The Kantorovich bound for steepest descent with exact line search

1. Premises

A geometry is a vector x of N real coordinates, each with the dimension of length. A dot denotes the Euclidean scalar product in these coordinates, and |v|² = v·v. The index n counts the optimisation steps.

Premise 1. The energy is quadratic:

E(x) = E* + ½ d·Hd, with d = x − x*.  (1)

The Hessian H is constant, real, symmetric and positive definite, so x* is the unique minimum and E* is its energy. Directions of zero curvature, such as the rigid translations of a molecule, are excluded from the coordinates.

By the spectral theorem, H has orthonormal eigenvectors eᵢ, called modes, with positive eigenvalues λᵢ, called curvatures. Write m for the smallest curvature, that of the softest mode, and M for the largest, that of the stiffest mode. Define the condition number κ and a number ρ by

κ = M/m,  ρ = (κ − 1)/(κ + 1) = (M − m)/(M + m).  (2)

Since κ ≥ 1, we have 0 ≤ ρ < 1.

Premise 2. Each step follows the force, which is minus the gradient g = ∇E = Hd:

xₙ₊₁ = xₙ − aₙgₙ.  (3)

Premise 3. The line search is exact, meaning that aₙ minimises E along the line (3). The iteration stops if the gradient vanishes, so each step considered below has gₙ ≠ 0.

The quantities to follow are the excess energy Δₙ = Eₙ − E* and the fraction rₙ = Δₙ₊₁/Δₙ that survives a step.

2. The step and the new gradient

Predict: what function of a is the energy along the search line, and at what angle does the new gradient meet the old one?

Drop the index n for the moment. Replace d by d − ag in (1), and use the symmetry of H together with Hd = g:

E(x − ag) = E(x) − a g·g + ½ a² g·Hg.  (4)

This is a parabola in a, and it opens upward because g·Hg > 0. Its derivative, −g·g + a g·Hg, vanishes at

a = (g·g)/(g·Hg).  (5)

Subtracting x* from (3) and multiplying by H gives the new gradient:

gₙ₊₁ = gₙ − aₙHgₙ.  (6)

Take the scalar product with gₙ and insert (5):

gₙ₊₁·gₙ = gₙ·gₙ − aₙ gₙ·Hgₙ = 0.  (7)

Successive gradients are therefore orthogonal, whatever the starting point.

3. The fraction of the energy that survives

Predict: if you double the displacement d, does the surviving fraction r change? Try writing both the energy drop and the excess energy in terms of g.

Inserting (5) into (4) gives the drop:

Δₙ − Δₙ₊₁ = (g·g)²/(2 g·Hg).

H is invertible, so d = H⁻¹g, and (1) becomes

Δₙ = ½ g·H⁻¹g.

Divide the drop by the excess energy and subtract the result from 1:

r = 1 − (g·g)²/[(g·Hg)(g·H⁻¹g)].  (8)

The numerator and denominator of the fraction are both of fourth degree in g. Doubling d doubles g and leaves r unchanged: for a given H, the direction of the gradient fixes r.

To describe that direction, expand g = Σ cᵢeᵢ and define the weights

wᵢ = cᵢ²/(g·g).

They are non-negative, and they sum to 1 because the modes are orthonormal. H multiplies eᵢ by λᵢ, and H⁻¹ divides it by λᵢ. The two quadratic forms in (8), each divided by g·g, are thus weighted means:

A = (g·Hg)/(g·g) = Σ wᵢλᵢ,
B = (g·H⁻¹g)/(g·g) = Σ wᵢ/λᵢ.

Equations (5) and (8) now read

a = 1/A,  r = 1 − 1/(AB).  (9)

Predict: what happens if the gradient lies along a single mode? Does it matter whether that mode is soft or stiff?

With all the weight on one curvature λ, we have A = λ and B = 1/λ. Then AB = 1 and r = 0, so one step reaches the minimum for either kind of mode. A nonzero r requires a mixture of different curvatures, and the largest r belongs to the largest product AB.

4. The Kantorovich inequality

Predict: each curvature lies between m and M. Can you turn this fact into an upper bound on a linear combination of λ and 1/λ?

For m ≤ λ ≤ M, neither λ − m nor M − λ is negative. Multiply them and divide by the positive number λ:

0 ≤ (λ − m)(M − λ)/λ = m + M − λ − mM/λ.

Apply this to each λᵢ, multiply by wᵢ and sum. Calling the sum D, we obtain

D = Σ wᵢ(λᵢ − m)(M − λᵢ)/λᵢ = m + M − A − mMB ≥ 0.  (10)

The two positive numbers A and mMB therefore have the sum m + M − D. It follows that 0 ≤ D < m + M.

Predict: you have a bound on a sum and need a bound on a product. Which identity connects the two?

For any two numbers, four times the product equals the square of the sum minus the square of the difference. For A and mMB this gives

4mM·AB = (m + M − D)² − (A − mMB)².

Subtract both sides from (m + M)² and expand the first square:

(m + M)² − 4mM·AB = D[2(m + M) − D] + (A − mMB)².  (11)

The first term on the right is non-negative because 0 ≤ D < m + M, and the second is a square. Hence

AB ≤ (m + M)²/(4mM).  (12)

This is the Kantorovich inequality.

5. The bound on the energy

Predict: does an upper bound on AB give an upper or a lower bound on r?

The expression 1 − 1/(AB) increases with AB, so the bound is an upper one. Combining (9) and (12),

r ≤ 1 − 4mM/(m + M)² = (M − m)²/(M + m)² = ρ².

With the step index restored, the result is

Eₙ₊₁ − E* ≤ [(κ − 1)/(κ + 1)]² (Eₙ − E*).  (13)

Under Premises 1 to 3 it holds at each step, from any start and for any N. If κ = 1, the right side is zero and the first step reaches the minimum. From here on take κ > 1.

6. When the bound is an equality

Predict: both terms on the right of (11) must vanish. What does each of them demand of the weights?

The first term vanishes if and only if D = 0. By (10), D is a sum of non-negative terms, and a mode with m < λᵢ < M contributes a positive amount unless its weight is zero. So D = 0 means that

g = u + v, with Hu = mu and Hv = Mv.

Here u and v are the projections of g on the eigenspaces of m and M, a definition that also covers degenerate curvatures. They are orthogonal because m ≠ M.

Let p = |u|²/|g|² be the soft weight and q = 1 − p the stiff weight. Then

A = pm + qM,  mMB = pM + qm,  (14)

and so A − mMB = (q − p)(M − m). The second term of (11) vanishes when p = q = ½, and is positive otherwise.

Equality in (13) therefore holds if and only if the gradient has components of equal magnitude on the softest and stiffest modes and no component on any mode between them.

7. Why the equality persists

Predict: take a gradient u + v with 0 < p < 1. What are the weights after one step?

Equation (6) with a = 1/A multiplies u by 1 − m/A and v by 1 − M/A. From (14), A − m = q(M − m) and A − M = −p(M − m). The new gradient is

g′ = [(M − m)/A] (qu − pv).  (15)

No other mode has appeared. The squared lengths of the soft and stiff parts are in the ratio q²p : p²q, which is q : p. The step exchanges the two weights.

To find the effect on r, multiply out the means and use p² + q² = 1 − 2pq:

AB = p² + q² + pq(κ + 1/κ) = 1 + pq(κ − 1)²/κ.

Equation (9) then gives

r = pq(κ − 1)²/[κ + pq(κ − 1)²].  (16)

Exchanging p and q leaves this unchanged, so the same fraction survives each step. For p = q = ½ the fraction is (κ − 1)²/[4κ + (κ − 1)²] = ρ². Equality at the first step thus implies equality at every later step, and no factor smaller than ρ² can replace the one in (13).

Predict: what path does the geometry trace when p = q = ½?

Now A = (m + M)/2, so each step has a = 2/(m + M), and (15) reduces to g′ = ρ(u − v). Start from g₀ = u + v with |u| = |v| and apply this repeatedly. With d = H⁻¹g, the result is

gₙ = ρⁿ[u + (−1)ⁿv],
dₙ = ρⁿ[u/m + (−1)ⁿv/M].  (17)

The steps −agₙ alternate between the two directions −(u + v) and −(u − v). These are perpendicular, since (u + v)·(u − v) = |u|² − |v|² = 0, in agreement with (7).

The path is a right-angled zigzag, with each leg ρ times as long as the one before. The soft displacement keeps its sign, while the stiff displacement changes sign at each step. In magnitude, the soft displacement is κ times the stiff one throughout.

8. The number of steps

Predict: for large κ, does the number of steps needed on the zigzag grow as √κ, as κ or as κ²?

Applying (13) n times gives Δₙ ≤ ρ²ⁿΔ₀. To guarantee Δₙ ≤ εΔ₀ for a chosen ε between 0 and 1, it suffices that

n ≥ ln(1/ε)/[2 ln(1/ρ)].  (18)

On the zigzag Δₙ = ρ²ⁿΔ₀, so there the condition is also necessary. The logarithmic series, which converges for κ > 1, gives

ln(1/ρ) = ln(1 + 1/κ) − ln(1 − 1/κ) = 2/κ + 2/(3κ³) + …

All its terms are positive, so ln(1/ρ) > 2/κ, and any n ≥ (κ/4) ln(1/ε) is sufficient. As κ → ∞, the product κ ln(1/ρ) tends to 2. The number of steps on the zigzag therefore grows in proportion to κ in this limit.

9. Illustration: CO₂ reduced to antisymmetric stretch and bend

Model CO₂ as a straight, symmetric O–C–O chain along the z axis, with an assumed bond length ℓ = 1.2 Å. Label the atoms 1, 2, 3, with carbon as atom 2, and let zⱼ and yⱼ be their axial and transverse displacements. Define the model energy by

E − E* = ½ kᵣ[(z₂ − z₁)² + (z₃ − z₂)²] + ½ kₐφ²,
φ = (2y₂ − y₁ − y₃)/ℓ.

Here φ is the bending angle in radians, to first order in the displacements. The assumed force constants are kᵣ = 100 eV/Å² for each bond and kₐ = 5 eV for the angle. This energy is quadratic by definition, and all the numbers below belong to the model.

Restrict the motion to an antisymmetric stretch s and a bend b:

(z₁, z₂, z₃) = s(−1, 2, −1)/√6,
(y₁, y₂, y₃) = b(−1, 2, −1)/√6.

The two patterns are orthonormal in the Cartesian displacements, without mass weighting, and orthogonal to the rigid translations and rotations. The scalar product in (b, s) is thus the Euclidean one of the premises.

Predict: what are the two curvatures?

The bond lengths change by ±3s/√6, and φ = √6 b/ℓ. Substitution gives

E − E* = ½ (6kₐ/ℓ²) b² + ½ (3kᵣ) s².

The Hessian is diagonal. The bend is the softer mode, with m = 6kₐ/ℓ² = 20.8 eV/Å², and the stretch has M = 3kᵣ = 300 eV/Å². Hence κ = 14.4, ρ = 0.870 and ρ² = 0.757.

Predict: given the initial bend b₀ = 0.05 Å, which positive stretch s₀ makes (13) an equality?

The gradient is (mb, Ms), so equal components require s₀ = b₀/κ = 0.00347 Å. Equation (5) then gives a = 2/(m + M) = 0.00623 Å²/eV. Iterating (3), with a recomputed from (5) at each step, gives the following values, with b and s in Å, g in eV/Å and Δ in meV.

n = 0: b = 0.05000, s = 0.00347, g = (1.042, 1.042), Δ = 27.85
n = 1: b = 0.04351, s = -0.00302, g = (0.906, -0.906), Δ = 21.09
n = 2: b = 0.03786, s = 0.00263, g = (0.789, 0.789), Δ = 15.96
n = 3: b = 0.03294, s = -0.00229, g = (0.686, -0.686), Δ = 12.09

The gradient alternates between the directions (1, 1) and (1, −1), and each excess energy is 0.757 times the preceding one. By (18), reducing the excess energy to a fraction ε = 10⁻⁶ of its initial value takes 50 steps.

Predict: keep b₀ but raise s₀ until it equals b₀. Does the same fractional reduction take more steps or fewer?

The initial excess energy rises to 401 meV, but the gradient is now (m, M)b₀. Its soft weight is p = 1/(1 + κ²) = 0.00480, and (16) gives r = 0.0562 at each step, less than a tenth of ρ². The condition rⁿ ≤ ε is first met after 5 steps, fewer than the 50 needed from the start with equal gradient components.

The surviving fraction $r$ from (16) is plotted against the starting ratio $s_0/b_0$ on a logarithmic axis, with $\kappa$ = 14.4 held fixed and $p = 1/[1 + (\kappa s_0/b_0)^2]$. The curve touches the bound $\rho^2$ = 0.757 only at $s_0/b_0 = 1/\kappa$, where the gradient components are equal. It falls towards zero on either side as one mode comes to dominate the gradient, and is down to 0.0562 at $s_0 = b_0$.

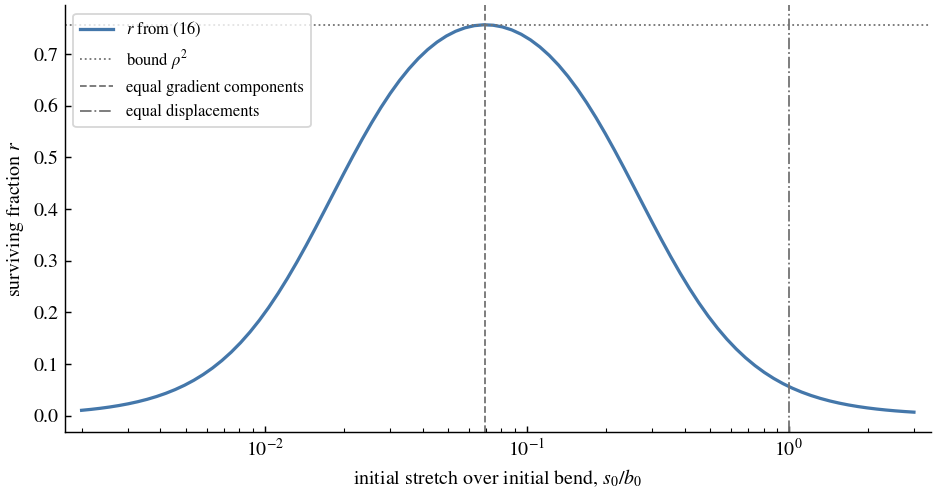

